Tip deflection and blocking force of a series bimorph

Result

A cantilever of length L, width w and total thickness h consists of two equal piezoelectric layers with opposite polar axes. A voltage V is applied across the whole stack. The tip deflection without load, u_free, and the force P_block that the beam exerts on a stop holding its tip at zero deflection are

u_free = 3 d₃₁ V L² / (2 h²)

P_block = 3 Y w h d₃₁ V / (8 L)

Here d₃₁ is the transverse piezoelectric coefficient and Y is Young's modulus along the beam at constant electric field. Both formulas carry a sign, fixed by the conventions below. This page derives them twice: first from the balance of stresses in the driven beam, then from the charge that a tip force produces in the undriven beam.

1. Conventions

Axes. The beam is clamped at x = 0 and ends at x = L. The coordinate z points up through the thickness and is zero at the interface, so the layers fill −h/2 < z < 0 and 0 < z < h/2. The deflection u(x) and the tip force F acting on the beam are positive upwards. The force of the beam on its load is P = −F.

Voltage. V is the potential of the bottom electrode minus that of the top electrode. A uniform field in the stack is then E = V/h along +z. There is no electrode and no free charge at the interface. The outer electrodes cover the full length and width and have no stiffness.

Polarity. The polar axis of the lower layer points along +z, that of the upper layer along −z. A half turn about the x axis carries one layer into the other. The turn leaves the axial strain S and the axial stress T as they are, but reverses the z component of the field. The two layers therefore share the same Y, while the piezoelectric coefficient changes sign. With d short for d₃₁, define

p(z) = +1 in the lower layer, p(z) = −1 in the upper layer.

The constitutive laws in both layers are then

S = T/Y + p d E   (converse effect)

D = p d T + ε E   (direct effect)

where D is the electric displacement along z and ε is the permittivity at constant stress. One integral over the thickness appears in both routes:

∫ p z dz = −h²/4.

Each layer contributes −h²/8 to it.

Bending. Plane cross-sections stay plane and slopes are small. The curvature is κ = u″, and the axial strain is S = S₀ − κ z. When the beam bends upwards, κ is positive and the upper layer is shortened. The bending moment is defined as

M = −w ∫ T z dz,

and the second moment of area is I = w h³/12. A tip force F upwards requires M(x) = F (L − x).

2. Route 1: balance of stresses in the driven beam

Step 1, stress. Take the field as E = V/h in both layers. The converse effect gives

T = Y (S₀ − κ z − p d V/h).

Step 2, axial force. No axial force acts on the beam, so ∫ T dz = 0. The integrals of z and of p over the thickness both vanish, which leaves Y S₀ h = 0. Hence S₀ = 0: the interface keeps its length, and the voltage produces bending without stretching.

Step 3, bending moment. Insert T into the definition of M:

M = Y w κ ∫ z² dz + Y w d (V/h) ∫ p z dz

M = Y I κ − m, with m = Y w h d V / 4.

The voltage thus acts like a moment m applied to a passive beam of stiffness Y I. It is the same at every x.

Step 4, free curvature. Without a load M = 0 everywhere, so

κ = m/(Y I) = 3 d V / h².

Step 5, free deflection. At the clamp u = 0 and u′ = 0. Integrating the constant curvature twice gives u(x) = κ x²/2, and at the tip

u_free = 3 d V L² / (2 h²).

Step 6, tip force. With a force F at the tip, steps 3 and 4 become

Y I u″ = m + F (L − x).

Two integrations with the same clamp conditions give the tip deflection

u(L) = m L²/(2 Y I) + F L³/(3 Y I).

Step 7, blocking. A stop that holds the tip at u(L) = 0 has to supply

F = −3 m/(2 L) = −3 Y w h d V / (8 L).

The beam pushes on the stop with P_block = −F, which is the stated result. The stiffness Y I has cancelled between the two terms of step 6. The modulus in P_block therefore comes from the moment m, in other words from the stress −p Y d V/h that the field creates at zero axial strain and zero lateral stress.

A blocked beam is not straight. With the value of F from step 7,

Y I u″ = m [1 − 3 (L − x)/(2 L)],

which is −m/2 at the clamp, zero at x = L/3 and +m at the tip. The curvature changes sign along the beam, and its contributions to the tip deflection cancel.

Compared with the free beam, which curves to one side all the way to its tip, the blocked beam at the same voltage bows to the opposite side and returns to zero at the stop. The plot shows both shapes as u(x)/u_free against x/L, a form in which they do not depend on the dimensions, the material or the voltage. The bow of the blocked beam is largest at x = 2L/3, where it reaches only 7.4 percent of the free tip deflection.

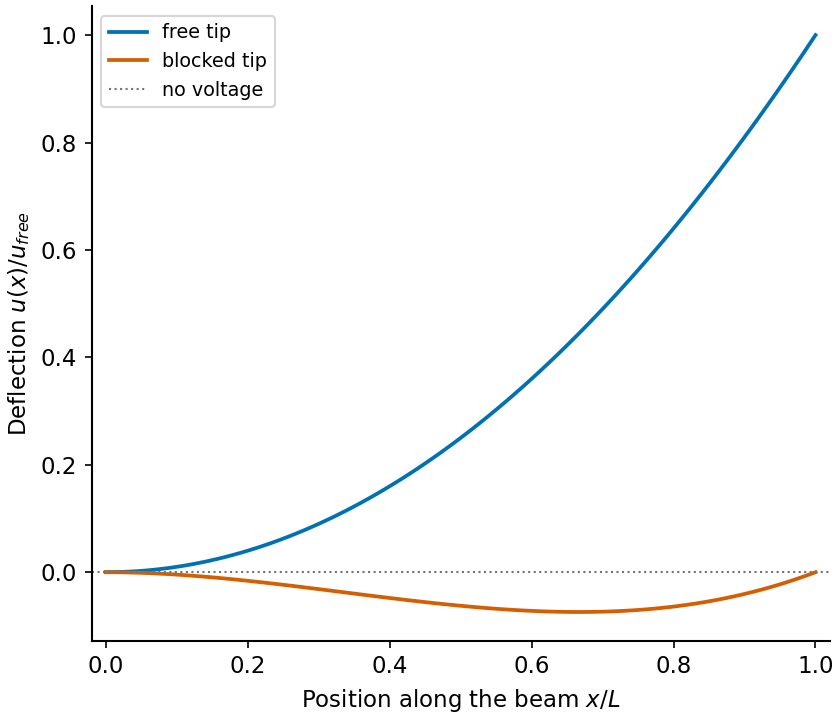

Stress in the free beam. Putting κ = 3 d V/h² back into step 1 gives, in the upper layer,

T = (Y d V/h) (1 − 3 z/h).

The lower layer carries the opposite stress at the mirrored height. In the upper layer T changes linearly from Y d V/h at the interface through zero at z = h/3 to −Y d V/(2 h) at the surface. At the interface the stress jumps by 2 Y d V/h. A free bimorph is thus free of net force and net moment, but not of stress.

3. Route 2: charge produced by a tip force

This route never computes the stress in a driven beam. It finds the response to V from the response to F.

Step 1, reciprocity. Let Q be the charge on the bottom electrode, with −Q on the top electrode. In a slow, reversible change at constant temperature the work done on the beam is

dW = F du + V dQ,

where u now means the tip deflection. This work equals the change of the free energy A of the beam. Define G = A − F u − V Q. Its differential is

dG = −u dF − Q dV.

The mixed second derivatives of G are equal, so

(∂u/∂V) at constant F = (∂Q/∂F) at constant V.

For a linear beam this means

u = a F + b V

Q = b F + C V

with the same coefficient b in both lines. Here a is the compliance of the tip and C is the capacitance at constant tip force. The free deflection is b V, and b can be read off from the charge that a tip force drives onto short-circuited electrodes.

Step 2, stress under a tip force. Set V = 0 and apply F. Both layers have the same elastic constants, so the beam bends like one homogeneous bar:

T = −M z/I, with M = F (L − x).

The strain caused by the internal electric field is dropped here. Section 5 derives what it does.

Step 3, displacement. No free charge lies inside the stack, and the field components along x and y are neglected. Then D does not depend on z. Average the direct effect over the thickness. The average of E is V/h = 0, so the permittivity drops out:

D = (1/h) ∫ p d T dz = −(d M/(I h)) ∫ p z dz = d M h/(4 I).

The stress changes sign at the interface and so does p. The two layers therefore contribute with the same sign. Two layers with parallel polar axes would give D = 0 in this connection.

Step 4, charge. The surface charge density of the bottom electrode is D. Integrating over the electrode gives

Q = w ∫ D dx = (w d h F/(4 I)) ∫ (L − x) dx = w d h L² F/(8 I).

With I = w h³/12,

Q = (3 d L²/(2 h²)) F, so b = 3 d L²/(2 h²).

Step 5, free deflection. Reciprocity turns this charge per force into a deflection per voltage:

u_free = b V = 3 d V L² / (2 h²).

The two quantities have the same dimension, since a coulomb per newton is a metre per volt.

Step 6, compliance. The elastic energy stored by the tip force is

w ∫∫ T²/(2 Y) dz dx = F² L³/(6 Y I).

It equals the work F u/2 = a F²/2 done by a force that grows slowly from zero. Hence

a = L³/(3 Y I) = 4 L³/(Y w h³).

Step 7, blocking. Setting u = 0 in u = a F + b V gives F = −b V/a, and therefore

P_block = b V/a = 3 Y w h d V / (8 L).

Both results agree with route 1, including their signs.

4. Numbers for an AlN–AlN cantilever

The model beam is 2 µm thick in total, so each layer measures 1 µm. It is 200 µm long and 40 µm wide, and it is driven with 10 V.

Young's modulus follows from elastic constants compiled by Oses (2018): C₁₁ = 410.5 GPa, C₁₂ = 148.5 GPa, C₁₃ = 98.9 GPa and C₃₃ = 388.5 GPa. They are taken as constant-field values. For a beam lying in the basal plane, inverting the stiffness matrix gives

1/Y = ½ { C₃₃/[C₃₃ (C₁₁ + C₁₂) − 2 C₁₃²] + 1/(C₁₁ − C₁₂) },

hence Y = 346 GPa. The piezoelectric coefficient is an assumed parameter, d₃₁ = −2 pm/V. The results below are therefore those of the model.

Field in the stack: 5 V/µm
Free tip deflection: −300 nm
Tip slope 2 u_free/L: −0.00300
Blocking force P_block: −1.04 µN
Tip stiffness 1/a: 3.46 N/m
Stress jump at the interface, magnitude: 6.92 MPa

The minus signs mean that the tip moves down and pushes down. With negative d₃₁ and positive V, the lower layer tries to shorten and the upper layer tries to lengthen.

Between the two end points the beam follows a straight load line. From u = a F + b V with P = −F,

u/u_free + P/P_block = 1.

Suppose the tip works against a spring of stiffness K that is relaxed at u = 0. Then P = K u, and with r = a K the deflection is u_free/(1 + r). The energy stored in the spring is

K u²/2 = (u_free P_block/2) · r/(1 + r)².

Since r/(1 + r)² = 1/4 − (1 − r)²/[4 (1 + r)²], the largest value is reached at r = 1, where the spring is as stiff as the beam. The stored energy is then

u_free P_block/8 = 9 Y w L d² V²/(128 h),

which is 3.89 × 10⁻¹⁴ J for the model beam.

5. What each route assumes

Shared premises

– Both layers have equal thickness and equal elastic constants, and they are bonded without slip.
– Strain is linear in z, shear deformation is left out, and slopes are small.
– The material is linear in stress and field, and the voltage changes slowly enough for inertia to play no part.
– The clamp is rigid, and the electrodes add no stiffness.
– The strain caused by stress-induced electric fields is dropped.

Route 1

Route 1 prescribes the field: E = V/h at every point, whatever the stress. It needs the converse effect and the balance of force and moment. It does not need the direct effect, the permittivity or a thermodynamic potential.

Its one-dimensional law S = T/Y + p d E sets the lateral stress T₂ to zero. Bonded layers also have to match their lateral strains, and this creates a lateral stress. The result survives under a weaker premise. With Poisson's ratio ν for the basal plane, the axial law reads

S = (T − ν T₂)/Y + p d V/h.

Multiply by −w z and integrate over the thickness:

I κ = (M − ν M₂)/Y + w h d V/4, with M₂ = −w ∫ T₂ z dz.

If the lateral moment M₂ is zero, this is again M = Y I κ − m. Route 1 therefore needs a vanishing lateral moment, not a vanishing lateral stress.

Route 2

Route 2 assumes a reversible beam, so that G exists and its mixed derivatives are equal. Hysteresis, leakage and dielectric loss are thereby excluded. It also assumes that the direct and the converse effect share one coefficient d, which is the same reciprocity applied to a volume element. The averaging in step 3 uses one permittivity for both layers, but not its value.

In return, it works with a passive bar loaded by a force. There the lateral stress can vanish at every point, because the lateral Poisson strain −ν T/Y = ν M z/(Y I) follows one linear law through both layers, so that they fit together at the interface. The lateral mismatch of the driven beam never enters.

The shared field premise

The last shared premise can be removed within the one-dimensional law, T₂ = 0. Insert T = Y (−κ z − p d E) into the direct effect and use p² = 1:

D = ε (1 − k²) E − p d Y κ z, with k² = d² Y/ε.

D does not depend on z, and the average of E is V/h. With p z = −|z| this fixes the field:

E(z) = V/h + d Y κ (h/4 − |z|)/[ε (1 − k²)].

Bending raises or lowers the field near the interface and does the opposite near the surfaces. The moment is M = Y I κ − Y w d ∫ |z| E dz. The integral of |z| (h/4 − |z|) over the thickness is −h³/48, so

M = Y I κ {1 + k²/[4 (1 − k²)]} − m.

The bending stiffness grows by the factor in braces, while m stays the same. The two results respond differently:

– The free deflection m L²/(2 Y I) is divided by the factor in braces.
– The blocking force 3 m/(2 L) contains no stiffness and keeps its value.

In the language of route 2, a and b are divided by the same factor, and their ratio b/a is unchanged.

For the model beam, take the static dielectric constant along the polar axis, 9.21 (Feneberg 2013), as the constant-stress value; this assignment is an assumption. Then k² = 0.0170, and the free deflection is smaller than the stated formula by 0.43 percent.